Excluded-volume percolation threshold of slender rods

A polymer layer filled with metal rods contains a heat path of unbounded extent inside the metal if the rods form an unbounded connected cluster. This text derives the rod volume fraction at which such a cluster appears. For randomly oriented rods of length L and diameter d, with L ≫ d, the result is

f_c = N_c d/(2L),

where N_c is the mean number of contacts per rod at the threshold. The derivation proves N_c ≥ 1, shows that the tree approximation gives N_c = 1, and finds how alignment changes the threshold.

1. Premises and conventions

Each rod is a straight cylinder of length L and diameter d, closed by two hemispherical caps of diameter d. Equivalently, it is the set of points within d/2 of an axis segment of length L. Its volume is

v = πd²L/4 + πd³/6 = (πd²L/4)(1 + 2d/(3L)).

The rod centres form a Poisson process of number density n in unbounded space. The directions are independent of the centres and of each other. Rods may interpenetrate, and two rods are in contact if they overlap, which means that their axis segments approach closer than d. A cluster is a set of rods linked by contacts.

The volume fraction is the nominal one, f = nv, in which overlapped volume is counted once for each rod. A point is uncovered if no rod contains it, which has probability exp(−nv). The space covered by rods is therefore the fraction 1 − exp(−f), which equals f to first order in f.

The threshold density n_c is the lowest density above which an unbounded cluster exists. Adding an independent Poisson population of rods breaks no contact, so an unbounded cluster present at one density is also present at every higher density.

2. Excluded volume of two rods

Fix one rod with its centre at the origin and its axis along the unit vector u. A second rod has its centre at r and its axis along u′. Let γ, between 0 and π, be the angle between u and u′. Points on the two axes are su and r + tu′, with s and t between −L/2 and L/2. The rods overlap if some pair (s, t) satisfies

|r − (su − tu′)| < d.

The points su − tu′ fill a parallelogram with sides L, area L² sin γ and perimeter 4L. The overlap condition says that r lies within d of this parallelogram. The volume of all such positions r is the excluded volume V(γ).

Cut this region by a plane parallel to the parallelogram at height z, where |z| < d. A point of the cut belongs to the region if its projection lies within

q = √(d² − z²)

of the parallelogram. The cut is thus the parallelogram widened by q. Its area has three parts: the parallelogram itself, L² sin γ; four edge strips, 4Lq in total; and four corner sectors of radius q. The exterior angles of the parallelogram add up to 2π, so the sectors make one full disc of area πq².

Integration over z uses

∫ dz = 2d, ∫ √(d² − z²) dz = πd²/2, ∫ (d² − z²) dz = 4d³/3,

each taken from −d to d. The result is

V(γ) = 2L²d sin γ + 2πLd² + (4/3)πd³.

The first term scales as L²d, the second as Ld². For a fixed nonzero sin γ, the first term is the leading one as d/L → 0.

3. Average over random directions

Let the directions be uniform on the sphere. With u as polar axis, the angle γ has probability density (1/2) sin γ. Hence

⟨sin γ⟩ = (1/2) ∫₀^π sin²γ dγ = π/4.

The mean excluded volume is

V̄ = (π/2)L²d + 2πLd² + (4/3)πd³
  = (π/2)L²d [1 + 4d/L + 8d²/(3L²)].

By rotational symmetry this average is the same for every direction u of the first rod. The next step depends on this property.

4. Contacts per rod and a bound on the threshold

Select one rod. By the Slivnyak–Mecke theorem for Poisson processes, the other rods still form a Poisson process of density n. The number of rods touching the selected one is therefore Poisson distributed with mean

B = nV̄.

Now count chains of k further rods, all distinct, in which the first touches the selected rod and each later one touches its predecessor. The same theorem gives their expected number as n^k times an integral over the k positions, averaged over the k directions. Integrate over the last rod first. Its position contributes V(γ), and the average over its direction turns this into V̄, whatever the direction of its predecessor. The next rod inward then contributes another V̄, and so on. The expected number of chains is B^k.

Each rod in the cluster of the selected rod is the end of at least one such chain. The mean cluster size S, including the selected rod, therefore obeys

S ≤ 1 + B + B² + … = 1/(1 − B) for B < 1.

A finite mean size means that the cluster is finite with probability one. The rods are countable, so with probability one no unbounded cluster exists anywhere. Define the contact number at threshold as

N_c = n_c V̄.

The bound then states N_c ≥ 1. It has been obtained without any assumption about closed loops of contacts.

5. The tree approximation

The inequality in Section 4 arises because several chains can end at the same rod. The tree approximation neglects this: each rod reached from its predecessor has a fresh, independent, Poisson distributed set of further contacts with mean B. The cluster is then a branching process.

Let P be the probability that the process started by one rod never ends. A contact starts an endless branch with probability P. The number of such contacts is Poisson distributed with mean BP, and the process ends if this number is zero. Hence

1 − P = exp(−BP).

P = 0 is a solution for every B. For 0 < P < 1 the equation can be solved for B:

B = −ln(1 − P)/P = 1 + P/2 + P²/3 + …

The right side rises from 1 without bound as P runs from 0 to 1. A solution with P > 0 therefore exists if and only if B > 1. By the theorem on the extinction of branching processes, the survival probability is the largest solution in the interval from 0 to 1. The tree threshold is thus B = 1, or N_c = 1, which coincides with the lower bound of Section 4.

6. From contact number to volume fraction

At threshold n_c = N_c/V̄, so f_c = n_c v = N_c v/V̄. Insert v and V̄:

f_c = N_c (d/(2L)) [1 + 2d/(3L)] / [1 + 4d/L + 8d²/(3L²)].

The prefactor follows from (πd²L/4)/((π/2)L²d) = d/(2L). At leading order in d/L both brackets equal 1, which leaves

f_c = N_c d/(2L).

At fixed N_c, doubling the aspect ratio L/d halves the leading-order threshold. The reason is that the excluded volume grows as L², while the rod volume grows as L.

7. Rods lying in a plane

Let all axes be parallel to the plane of a layer, with uniformly distributed in-plane directions, while the centres remain distributed in three dimensions. Then γ is uniform between 0 and π, and

⟨sin γ⟩ = (1/π) ∫₀^π sin γ dγ = 2/π.

This average is again the same for every rod direction that occurs, so Sections 4 and 5 apply without change. The mean excluded volume is

V̄ = (4/π)L²d [1 + π²d/(2L) + π²d²/(3L²)],

and the threshold becomes

f_c = N_c (π²d/(16L)) [1 + 2d/(3L)] / [1 + π²d/(2L) + π²d²/(3L²)].

At equal N_c and leading order, the in-plane threshold exceeds the random one by the factor π²/8 = 1.23.

8. General alignment

Let w(u) be the normalised probability density of directions. If it is not uniform, rods of different directions can have different mean numbers of contacts. The simple average ⟨sin γ⟩ then need not fix the tree threshold. At leading order in d/L, a rod along u has on average

2nL²d w(u′) sin γ du′

contacts with rods whose directions lie in du′. The number of chains grows according to the largest eigenvalue Λ of the operator that takes a function g(u) to ∫ w(u′) sin γ g(u′) du′. The theorem on branching processes with several types puts the threshold where 2nL²dΛ = 1. With f = nπd²L/4 this gives

f_tree = πd/(8LΛ).

Here the directions are not all parallel, and Λ stays fixed as d/L → 0. The eigenvalue has the variational form

Λ = max ∬ w(u)g(u) sin γ w(u′)g(u′) du du′, with ∫ w g² du = 1.

Lower bound on Λ. The choice g = 1 gives Λ ≥ ⟨sin γ⟩. If the mean of sin γ over u′ is the same for every u, then g = 1 is a positive eigenfunction. A positive eigenfunction of this non-negative kernel belongs to the largest eigenvalue, so Λ = ⟨sin γ⟩. This covers Sections 3 and 7.

Upper bound on Λ. Expand sin γ in Legendre polynomials of x = cos γ:

sin γ = Σ c_l P_l(x), c_l = ((2l + 1)/2) A_l, A_l = ∫ √(1 − x²) P_l(x) dx,

with the integral from −1 to 1. Odd l drop out by parity. The Legendre equation reads −[(1 − x²)P_l′]′ = l(l + 1)P_l. Multiply it by √(1 − x²) and integrate by parts twice. The boundary terms vanish, and

−[(1 − x²)(√(1 − x²))′]′ = 2√(1 − x²) − 1/√(1 − x²).

Therefore l(l + 1)A_l = 2A_l − D_l, or

A_l = −D_l/[(l − 1)(l + 2)], D_l = ∫ P_l(x)/√(1 − x²) dx = ∫₀^π P_l(cos θ) dθ.

The generating function of the Legendre polynomials factorises into (1 − te^{iθ})^(−1/2) (1 − te^{−iθ})^(−1/2). With b_k = (2k)!/(4^k k!²), the coefficient of t^l is

P_l(cos θ) = Σ b_k b_{l−k} cos((l − 2k)θ), k = 0 … l.

Integration from 0 to π leaves the term k = l/2, so D_l = π b_{l/2}² > 0 for even l. Hence c_0 = π/4, while c_l < 0 for l = 2, 4, 6, … Since b_{l/2}² ≤ 1/(l + 1), the coefficients fall off as 1/l² or faster, and the series converges uniformly.

Now put h = wg. By the addition theorem of spherical harmonics, ∬ h(u)h(u′)P_l(cos γ) du du′ is a sum of squares with a positive factor. All terms with l ≥ 2 therefore lower the double integral or leave it unchanged:

∬ h h′ sin γ du du′ ≤ (π/4)(∫ h du)² ≤ (π/4) ∫ w g² du = π/4.

The second inequality is that of Cauchy and Schwarz, with ∫ w du = 1. Together the two bounds give

d/(2L) ≤ f_tree ≤ πd/(8L⟨sin γ⟩).

Within the tree approximation, no distribution of directions has a lower leading-order threshold than the uniform one. The formula with ⟨sin γ⟩ is an upper bound on the tree threshold, and it becomes an equality if every rod direction has the same mean sin γ.

A small case shows the difference. Put half of the rods along z, a quarter along x and a quarter along y. Two randomly chosen rods are perpendicular with probability 1 − 1/4 − 1/16 − 1/16, so ⟨sin γ⟩ = 5/8. The symmetric matrix with elements √(w_i w_j) sin γ_ij has an eigenvector (a, b, b), for which

Λa = b/√2, Λb = a/√8 + b/4.

Elimination gives Λ² − Λ/4 − 1/4 = 0, with the positive root Λ = (1 + √17)/8 = 0.640. The tree threshold is 0.613 d/L, whereas ⟨sin γ⟩ would give 0.628 d/L and uniform directions give d/(2L).

9. Numerical illustration: metal rods in a thermal interface layer

Consider a model thermal interface layer between a chip and its lid, filled with copper rods of length L = 5000 nm and diameter d = 50 nm. The aspect ratio is L/d = 100. The layer is treated as unbounded, and the rods follow the premises of Section 1. The nominal rod fraction is f = 0.65 %. The contact number at threshold is assumed to be N_c = 1.2 for both random and in-plane directions, so the thresholds below are those of the model.

Random directions:
Leading order: f_c = N_c d/(2L) = 0.600 %.
With the finite-length brackets of Section 6: f_c = 0.581 %.
Rod density at this threshold: n_c = 5.87 × 10¹¹ cm⁻³.

In-plane directions:
Leading order: f_c = N_c π²d/(16L) = 0.740 %.
With the finite-length brackets of Section 7: f_c = 0.710 %.

The chosen fraction of 0.65 % lies above the threshold for random directions and below the one for in-plane directions. In the model, the randomly oriented rods form an unbounded metal path for heat. If the same rods lie in the plane of the layer, every cluster is bounded, and heat that travels beyond a cluster has to cross polymer.

The threshold volume fraction f_c, with the finite-length brackets included, is plotted against the rod length L for random and in-plane directions, at fixed d = 50 nm and N_c = 1.2. Both thresholds fall as the rods become longer, and the in-plane one stays above the random one. At L = 5000 nm the chosen fraction of 0.65 % lies between the two curves; sufficiently shorter rods would put it below both, and sufficiently longer ones above both.

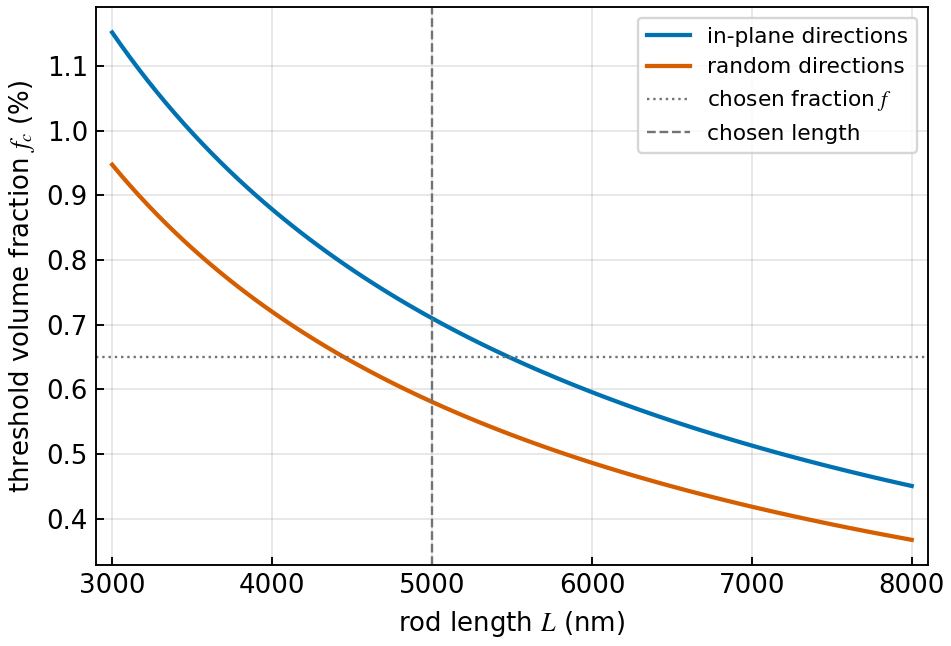

The bound N_c ≥ 1 gives a statement that does not depend on the assumed contact number: with random directions, no unbounded cluster exists below f = 0.484 %.